\section*{Premises and conventions}

I write the field near the wafer as a coherent sum of plane waves and ask what one focused spot can say about the wavefront that formed it. My premises are these.

(i) The field is scalar and monochromatic with wavelength $\lambda$, $k=2\pi/\lambda$, time factor $e^{-i\omega t}$, in a medium of index 1. The pupil coordinate $\boldsymbol\rho$ fills the unit disc, and $\mathrm{NA}\,\boldsymbol\rho$ is the transverse direction cosine of the corresponding plane wave.

(ii) The pupil amplitude $A(\boldsymbol\rho)$ is real, integrable and symmetric under inversion, $A(-\boldsymbol\rho)=A(\boldsymbol\rho)$.

(iii) The wavefront $W(\boldsymbol\rho)$ is a real, bounded path length, and it enters as the factor $e^{+ikW}$.

(iv) The resist is a thin recorder. What it records is fixed by the intensity in its plane, and reflection and refraction at its surfaces are left out of the model.

With the scaled image position $\mathbf s=\mathrm{NA}\,\mathbf x/\lambda$, the focused amplitude and intensity are
\begin{equation}
U[W](\mathbf s)=\int A(\boldsymbol\rho)\,e^{ikW(\boldsymbol\rho)}\,e^{2\pi i\boldsymbol\rho\cdot\mathbf s}\,d^2\rho ,
\qquad I[W]=|U[W]|^2 .
\label{eq:U}
\end{equation}
Adding a constant to $W$ multiplies $U$ by a unit phase factor and leaves $I$ unchanged. I therefore treat wavefronts that differ by a constant (piston) as the same.

\section*{The twin in focus}

I define the twin wavefront by
\begin{equation}
\widetilde W(\boldsymbol\rho)=-W(-\boldsymbol\rho).
\label{eq:twin}
\end{equation}
I insert it in (\ref{eq:U}) and substitute $\boldsymbol\rho\to-\boldsymbol\rho$. The disc and the area element are unchanged by this, and $A$ is unchanged by premise (ii):
\begin{align}
U[\widetilde W](\mathbf s)
&=\int A(\boldsymbol\rho)\,e^{-ikW(-\boldsymbol\rho)}\,e^{2\pi i\boldsymbol\rho\cdot\mathbf s}\,d^2\rho \nonumber\\
&=\int A(\boldsymbol\rho)\,e^{-ikW(\boldsymbol\rho)}\,e^{-2\pi i\boldsymbol\rho\cdot\mathbf s}\,d^2\rho
=U[W](\mathbf s)^{*}.
\label{eq:conj}
\end{align}
The last equality uses that $A$ is real. Taking the squared modulus gives
\begin{equation}
I[\widetilde W](\mathbf s)=I[W](\mathbf s)\qquad\text{for every }\mathbf s .
\label{eq:amb}
\end{equation}

To see what is lost, I split $W$ into its even and odd parts under inversion,
\begin{equation}
W=E+O,\qquad
E(\boldsymbol\rho)=\tfrac12\left[W(\boldsymbol\rho)+W(-\boldsymbol\rho)\right],\qquad
O(\boldsymbol\rho)=\tfrac12\left[W(\boldsymbol\rho)-W(-\boldsymbol\rho)\right].
\end{equation}
Then (\ref{eq:twin}) reads
\begin{equation}
\widetilde W=-E+O .
\label{eq:split}
\end{equation}
The twin keeps the odd part and reverses the even part as a whole. The two wavefronts differ by $2E$, so they are distinct, piston apart, exactly when $E$ is not constant on the support of $A$. In that case the focused intensity leaves the overall sign of $E$ undetermined.

\section*{What a known defocus does}

At a distance $z$ beyond focus, measured along the direction of propagation, each plane wave gains the phase $kz\sqrt{1-\mathrm{NA}^2\rho^2}$. I take out the common phase $kz$ and keep the rest as an added wavefront:
\begin{equation}
D_z(\boldsymbol\rho)=-z\left(1-\sqrt{1-\mathrm{NA}^2\rho^2}\right),
\qquad D_z(-\boldsymbol\rho)=D_z(\boldsymbol\rho),\qquad D_{-z}=-D_z .
\label{eq:D}
\end{equation}
The defocused record of $W$ is $I[W+D_z]$, and that of the twin is $I[\widetilde W+D_z]$. The same physical defocus is added to both candidates.

Now I apply (\ref{eq:amb}) to the complete wavefront $\widetilde W+D_z$. Its own twin is
\begin{equation}
-\left[\widetilde W(-\boldsymbol\rho)+D_z(-\boldsymbol\rho)\right]
=W(\boldsymbol\rho)-D_z(\boldsymbol\rho),
\end{equation}
so that
\begin{equation}
I[\widetilde W+D_z]=I[W-D_z]=I[W+D_{-z}] .
\label{eq:swap}
\end{equation}
The twin's image at $+z$ is the original's image at $-z$. This gives the exact criterion: the defocused record separates the pair if and only if the image of $W$ at $+z$ differs from its image at $-z$.

Two consequences follow.

First, the sign of $z$ has to be known. If $|z|$ alone is known, the pairs $(W,z)$ and $(\widetilde W,-z)$ fit both records equally well.

Second, the added wavefront must have an even part. For a known odd addition $P$, such as a tilt, the twin of $W+P$ is $-E+O+P=\widetilde W+P$. By (\ref{eq:amb}) the two records still coincide.

\section*{In what sense the defocus generally works}

I now take $A\ge0$, not identically zero, and look at the centre $\mathbf s=0$. A difference there is enough to make the images different. With the weighted mean $\langle f\rangle=\int Af\,d^2\rho/\int A\,d^2\rho$ and a total phase $\varphi$, the centre intensity relative to its value for $\varphi=0$ is
\begin{equation}
S=\left|\langle e^{i\varphi}\rangle\right|^2
=\left\langle\!\left\langle\cos(\varphi-\varphi')\right\rangle\!\right\rangle ,
\label{eq:pair}
\end{equation}
where the double mean runs over two independent pupil points, and $\varphi'$ is the phase at the second one. Expanding the cosine,
\begin{equation}
S=1-\tfrac12\left\langle\!\left\langle(\varphi-\varphi')^2\right\rangle\!\right\rangle+\mathcal O(\varphi^4)
=1-\left(\langle\varphi^2\rangle-\langle\varphi\rangle^2\right)+\mathcal O(\varphi^4).
\label{eq:var}
\end{equation}

To follow the dependence on strength, I set $\varphi_\pm=k(\pm tE+sO+uD)$ with real numbers $t,s,u$ and $D=D_z$ for a fixed $z\ne0$. The upper sign belongs to the original and the lower sign to its twin. Because $A$ is even, $\langle O\rangle=\langle OE\rangle=\langle OD\rangle=0$. The variance in (\ref{eq:var}) is then
\begin{equation}
k^2\left[t^2\operatorname{Var}E+s^2\langle O^2\rangle+u^2\operatorname{Var}D\pm2tu\operatorname{Cov}(E,D)\right],
\end{equation}
with $\operatorname{Cov}(E,D)=\langle ED\rangle-\langle E\rangle\langle D\rangle$. Subtracting the two cases leaves
\begin{equation}
S_+-S_-=-4k^2tu\,\operatorname{Cov}(E,D)+\text{terms of fourth and higher order in }(t,s,u).
\label{eq:cov}
\end{equation}

Since $E$, $O$ and $D$ are bounded and $A$ is integrable, the exponential series can be averaged term by term. The difference $S_+-S_-$ is therefore a real-analytic function of $(t,s,u)$. If $\operatorname{Cov}(E,D)\ne0$, its $tu$ coefficient is nonzero, so the function is not identically zero. The zeros of such a function form a set of measure zero. For almost every choice of strengths, the defocused record thus distinguishes $W$ from $\widetilde W$.

The condition on the covariance is itself met by a generic even part. For fixed $D$, the equation $\operatorname{Cov}(E,D)=0$ is linear in $E$. If $D$ is not constant on the support of $A$, the choice $E=D$ gives $\operatorname{Var}D>0$ and violates the equation. The excluded even parts therefore form a proper linear subspace. Even for those, an off-centre difference would still separate the pair, because the criterion from (\ref{eq:swap}) concerns the whole image.

An exception shows why the word ``generally'' is needed. Let $A$ be concentrated on a single ring $|\boldsymbol\rho|=\rho_0$. Then $D_z$ is constant on the support of $A$, defocus acts as piston, and the ambiguity survives at every $z$.

These statements decide between $W$ and $\widetilde W$. They do not establish that two records exclude every other wavefront.

\section*{An i-line pinhole at two focus settings}

I take $\lambda=365$~nm and records at $z=0$ and $z=500$~nm. The model has an assumed numerical aperture of 0.5 and an assumed pinhole diameter $d=200$~nm, referred to wafer scale. The pinhole is a thin circular opening lit by a normally incident coherent plane wave, and the lens transmission is uniform in $\boldsymbol\rho$. The pupil amplitude is then the normalised Fourier transform of the opening,
\begin{equation}
A(\rho)=2\int_0^1 v\,J_0(\pi q\rho v)\,dv=\frac{2J_1(\pi q\rho)}{\pi q\rho},\qquad q=\frac{d\,\mathrm{NA}}{\lambda}.
\end{equation}
It is real and even. Here $\pi q=0.861$ lies below the first positive zero of $J_1$, 3.83, so $A$ is also positive over the pupil.

For the wavefront I assume spherical aberration and coma,
\begin{equation}
W=b\rho^4+a\rho^3\cos\theta,\qquad \widetilde W=-b\rho^4+a\rho^3\cos\theta,
\end{equation}
with assumed coefficients $b=40$~nm and $a=25$~nm. At $\mathbf s=0$ the angular integral follows from
\begin{equation}
\frac1{2\pi}\int_0^{2\pi}e^{i\beta\cos\theta}\,d\theta=J_0(\beta).
\end{equation}
The centre intensity, relative to the aberration-free focused spot, becomes
\begin{equation}
S_\pm(z)=\left|\frac{\displaystyle\int_0^1\rho A(\rho)\,J_0(ka\rho^3)\,e^{ik[\pm b\rho^4+D_z(\rho)]}\,d\rho}{\displaystyle\int_0^1\rho A(\rho)\,d\rho}\right|^2 .
\label{eq:S}
\end{equation}
At the pupil rim the defocus path has magnitude 67.0~nm. Evaluating (\ref{eq:S}), I find:

\begin{center}
\begin{tabular}{lcc}
Plane & $S_+$ for $W$ & $S_-$ for $\widetilde W$ \\ \hline
$z=0$ & 0.938 & 0.938 \\
$z=+500$ nm & 0.958 & 0.732 \\
$z=-500$ nm & 0.732 & 0.958
\end{tabular}
\end{center}

The first row shows the ambiguity, and the other two rows show the exchange (\ref{eq:swap}). The order in the second row agrees with (\ref{eq:cov}). For $z>0$, $b\rho^4$ rises towards the rim while $D_z$ falls, so their covariance is negative and the leading difference $S_+-S_-$ is positive.

The exchange (\ref{eq:swap}) holds at every defocus, and the figure shows it for the centre intensities $S_\pm(z)$ of (\ref{eq:S}), with $\lambda=365$~nm, $\mathrm{NA}=0.5$, $d=200$~nm, $b=40$~nm and $a=25$~nm held fixed. The two curves are mirror images of each other about $z=0$, where they cross and the records coincide. The original is brightest beyond focus and its twin equally far before it.

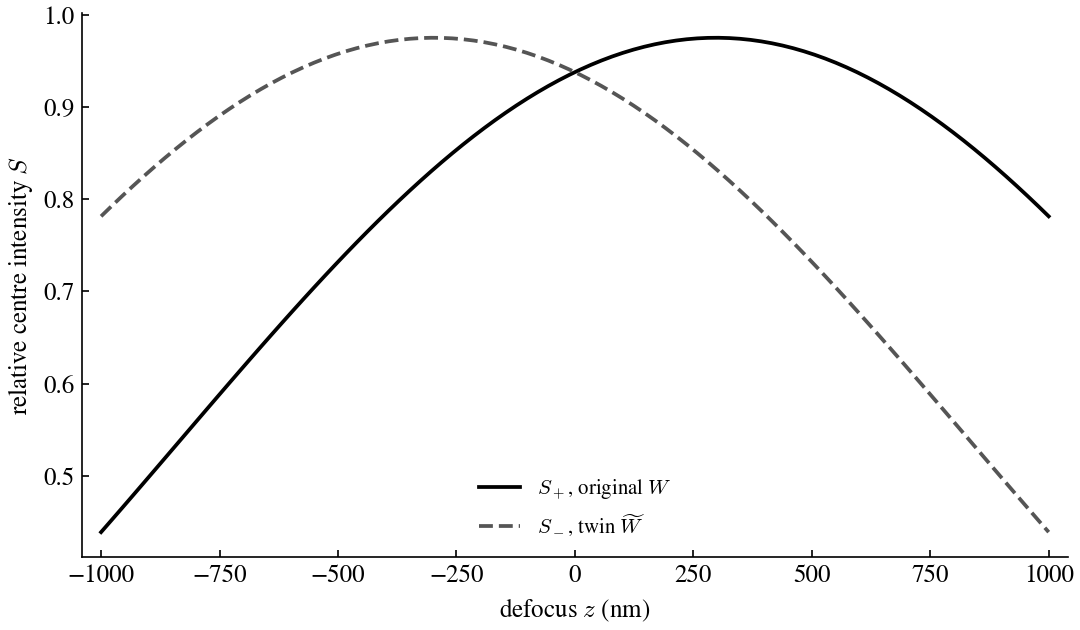

To turn this into a resist reading, I let the resist clear at the registered centre when incident dose times $S$ reaches a fixed threshold. The clearing dose is then proportional to $1/S$, and the threshold cancels from the ratio
\begin{equation}
Q_\pm=\frac{\text{clearing dose at }z}{\text{clearing dose at focus}}=\frac{S_\pm(0)}{S_\pm(z)} .
\end{equation}
At $z=+500$~nm the model gives $Q_+=0.979$ for $W$ and $Q_-=1.28$ for $\widetilde W$. The two candidates need the same clearing dose at focus. Going to the defocused plane lowers the clearing dose for $W$ and raises it for $\widetilde W$, so this second record fixes the sign of the even part between the two.